Strained film on a rigid substrate: the thickness threshold

Conventions
The film fills 0 < z < h + η(x,t), with η = a cos kx, a ≪ h and ka ≪ 1. All results are first order in a unless an energy is called second order. Film: linear elastic, isotropic, shear modulus G, Poisson ratio ν < 1/2. It is bonded to the substrate at z = 0. The flat film carries the equal biaxial stress σxx = σyy = s and σzz = 0; tension is positive. The undulation causes no displacement along y. The surface energy γ per area is isotropic and independent of strain and thickness. Surface stress and deposition are left out of the model. A prime means d/dx.

PROBLEM 1. Stress and energy density

(a) Express s through the in-plane elastic strain e of the flat film.
(b) Find the first-order change δU of the elastic energy density when the undulation adds strains δεij.

Solution
(a) Hooke's law with σzz = 0 gives εzz = −2νe/(1 − ν). Inserting this in σxx:

  s = 2G e (1 + ν)/(1 − ν).

(b) For a linear elastic solid dU = Σ σij dεij. The flat film has only σxx and σyy different from zero, and δεyy = 0. Hence

  δU = s δεxx.

The change is linear in δεxx, because the film is already stressed.

PROBLEM 2. The load that an undulation creates

The free surface carries no traction. Find the first-order stresses σxz and σzz at z = h.

Solution
The surface normal is proportional to (−η', 0, 1). Zero traction along x and z requires

  −σxx η' + σxz = 0,
  −σxz η' + σzz = 0.

To first order σxx = s in the first line. The product σxz η' in the second line is of second order. So

  σxz = s η',  σzz = 0 at z = h.

The undulation acts on a flat film like a shear load s η'.

PROBLEM 3. Response of a thin film on a rigid base

The substrate is rigid: ux = uz = 0 at z = 0. Find δεxx at the surface for kh ≪ 1.

Solution
Try a shear stress that is uniform through the thickness, σxz = s η'. With σxz = G ∂ux/∂z and ux = 0 at the base,

  ux = s η' z/G.

Check the neglected terms by size, at fixed ν < 1/2:
• The strain ∂ux/∂x is of order kh · sη'/G. It produces a stress σxx of order kh · sη'.
• Force balance along x, ∂σxx/∂x + ∂σxz/∂z = 0, then changes σxz across the film by order (kh)² · sη'.
• Force balance along z gives σzz of order kh · sη'. Hence uz is of order h · kh · sη'/G, and ∂uz/∂x is of order (kh)² · sη'/G.

All corrections to ux are therefore smaller by a factor of order (kh)². At the surface

  δεxx = s h η''/G = −s h k² η/G.

With Problem 1,

  δU = s² h η''/G = −(s² h k²/G) η.

Crests (η > 0) have a lowered energy density, troughs a raised one.

PROBLEM 4. Chemical potential and threshold

Let μ be the energy needed to add unit volume of film at the surface, measured from its flat-film value. Find μ, and the thickness at which it changes sign at a crest. Confirm the result from the total energy.

Solution
Surface part: the energy per length along y is ∫ γ √(1 + η'²) dx. Its variation with η is −γη'' to first order.

Elastic part: added material brings the local energy density U. The accompanying change of the displacements costs no energy to first order, since the body is in equilibrium with a free surface and a fixed base. The elastic part of μ is thus δU.

Together:

  μ = −γη'' + s² h η''/G = (γ − s² h/G) k² η.

The bracket vanishes at

  h_c = Gγ/s².

For h < h_c, μ is high at crests; for h > h_c it is low there.

Energy check. Per unit area, averaged over x, the surface adds γ⟨η'²⟩/2. Relaxation under the load s η' releases half of load times displacement, ⟨sη' · s h η'/G⟩/2. With ⟨η'²⟩ = k²a²/2 the second-order excess energy is

  w = (γ − s² h/G) k² a²/4.

Its derivative dw/da equals ⟨μ cos kx⟩, as it must. Both routes give the same h_c.

PROBLEM 5. Growth or decay by surface diffusion

Atoms move along the surface down the gradient of μ. Find the growth rate r of the undulation.

Solution
The volume flux along the surface is −B ∂μ/∂x with a constant mobility factor B > 0. Conservation of volume gives

  ∂η/∂t = B ∂²μ/∂x².

Insert μ from Problem 4 and η ∝ exp(rt) cos kx:

  r = B k⁴ (s² h/G − γ) = Bγk⁴ (h/h_c − 1).

Result. On a rigid substrate, undulations with kh ≪ 1
• decay if h < Gγ/s²,
• grow if h > Gγ/s².

The sign of s does not matter. The threshold does not contain k, because both the surface cost and the elastic gain in μ scale as k².

PROBLEM 6. When may the substrate be called rigid?

Let the substrate be an elastic half-space with constants G_s and ν_s.
(a) Find the surface strain of a half-space under the shear load s η'.
(b) Compare the substrate displacement with the film displacement of Problem 3.
(c) Find r when film and substrate have the same elastic constants.

Solution
(a) Let ζ ≤ 0 be the height measured from the surface of the half-space. Use the Airy function

  φ = −s a ζ exp(kζ) cos kx,
  σxx = ∂²φ/∂ζ², σzz = ∂²φ/∂x², σxz = −∂²φ/∂x∂ζ.

It is biharmonic and decays with depth. At ζ = 0 it gives σzz = 0 and σxz = −s k a sin kx = s η', as required. There

  σxx = −2 s k η.

For plane strain with σzz = 0, εxx = (1 − ν_s) σxx/(2G_s). So

  εxx = −(1 − ν_s) s k η/G_s.

(b) The film of Problem 3 passes the shear load s η' on to the substrate; the normal load is smaller by a factor of order kh. From (a), the substrate surface then moves along x with amplitude (1 − ν_s) s a/G_s. The film surface moves relative to a rigid base with amplitude s h k a/G. The ratio is

  Q = (1 − ν_s) G/(G_s k h).

Neglecting the substrate displacement requires Q ≪ 1. Together with kh ≪ 1 this leaves the window

  (1 − ν_s) G/G_s ≪ kh ≪ 1.

The window needs a substrate much stiffer than the film. For any finite G_s, Q grows without bound as k → 0.

(c) With equal constants, film and substrate respond to the surface load as one half-space. The interface then has no effect on the added strains, and (a) holds for every h and k. Hence

  μ = γk²η − (1 − ν) s² k η/G,
  r = Bγk³ (k₀ − k), k₀ = (1 − ν) s²/(Gγ) = (1 − ν)/h_c.

Every undulation with k < k₀ grows, whatever the thickness. The elastic gain now scales as k and beats the surface cost k² at long waves. Setting dr/dk = 0 gives the fastest growth at k = 3k₀/4.

PROBLEM 7. Si₁₋ₓGeₓ on Si as a test of the rigid limit

A film with x = 0.5 and h = 2 nm lies on Si. Compute the rigid-substrate threshold. Then test its prediction for an undulation with kh = 0.1.

Data and model
• Si, compiled values (Oses 2018, temperature not stated): C11 = 165.64 GPa, C12 = 63.94 GPa, C44 = 79.51 GPa.
• The cubic crystal is replaced by an isotropic solid with the Voigt averages G = (C11 − C12 + 3C44)/5 and κ = (C11 + 2C12)/3. Then ν = (3κ − 2G)/(6κ + 2G).
• The film is assumed to have the same G and ν as the substrate.
• The strain magnitude is assumed to be e = x e₁ with e₁ = 0.04.
• The surface energy is assumed to be γ = 1 J/m².

The lengths below belong to this model.

Solution
Step 1, elastic constants: G = 68.0 GPa and ν = 0.218.

Step 2, stress: e = 0.020, so |s| = 4.24 GPa by Problem 1.

Step 3, rigid threshold: h_c = Gγ/s² = 3.79 nm. The film is thinner than this. The rigid formula therefore predicts decay.

Step 4, the chosen undulation: its wavelength is 2πh/(kh) = 126 nm. Compare the scaled rates r/(Bγk⁴):

  rigid substrate, h/h_c − 1: −0.472
  elastic Si substrate, k₀/k − 1: 3.13

The signs are opposite. The undulation grows on the elastic substrate.

Step 5, the reason: with G = G_s the displacement ratio is Q = (1 − ν)/(kh) = 7.82. The neglected substrate displacement exceeds the film displacement that was kept. The window of Problem 6 would need 1 − ν = 0.782 to be far below kh, and kh far below 1. No such kh exists.

Step 6, what replaces the threshold: undulations grow at every film thickness if their wavelength exceeds 2π/k₀ = 30.4 nm. The fastest growth is at 4/3 of this, 40.6 nm.

Conclusion: in this model the Si substrate fails the test of rigidity. The length Gγ/s² survives as the scale of the unstable wavelengths, through k₀ = (1 − ν)/h_c, but it is no longer a critical thickness.

Which undulations grow on the elastic substrate, and which on the rigid one? The growth rate in units of Bγk₀⁴ is plotted against kh for the film with x = 0.5 and fixed thickness h = 2 nm. On the elastic substrate it is positive for 0 < k < k₀ and largest at the marked 3k₀/4, whereas the rigid formula, derived for kh ≪ 1, gives decay at every k > 0.

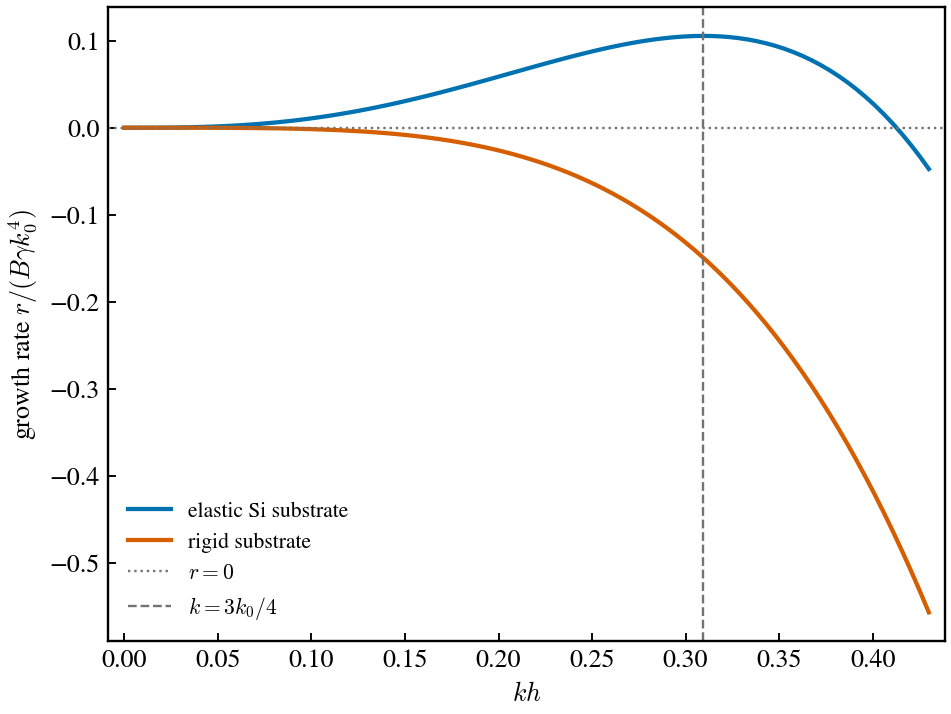

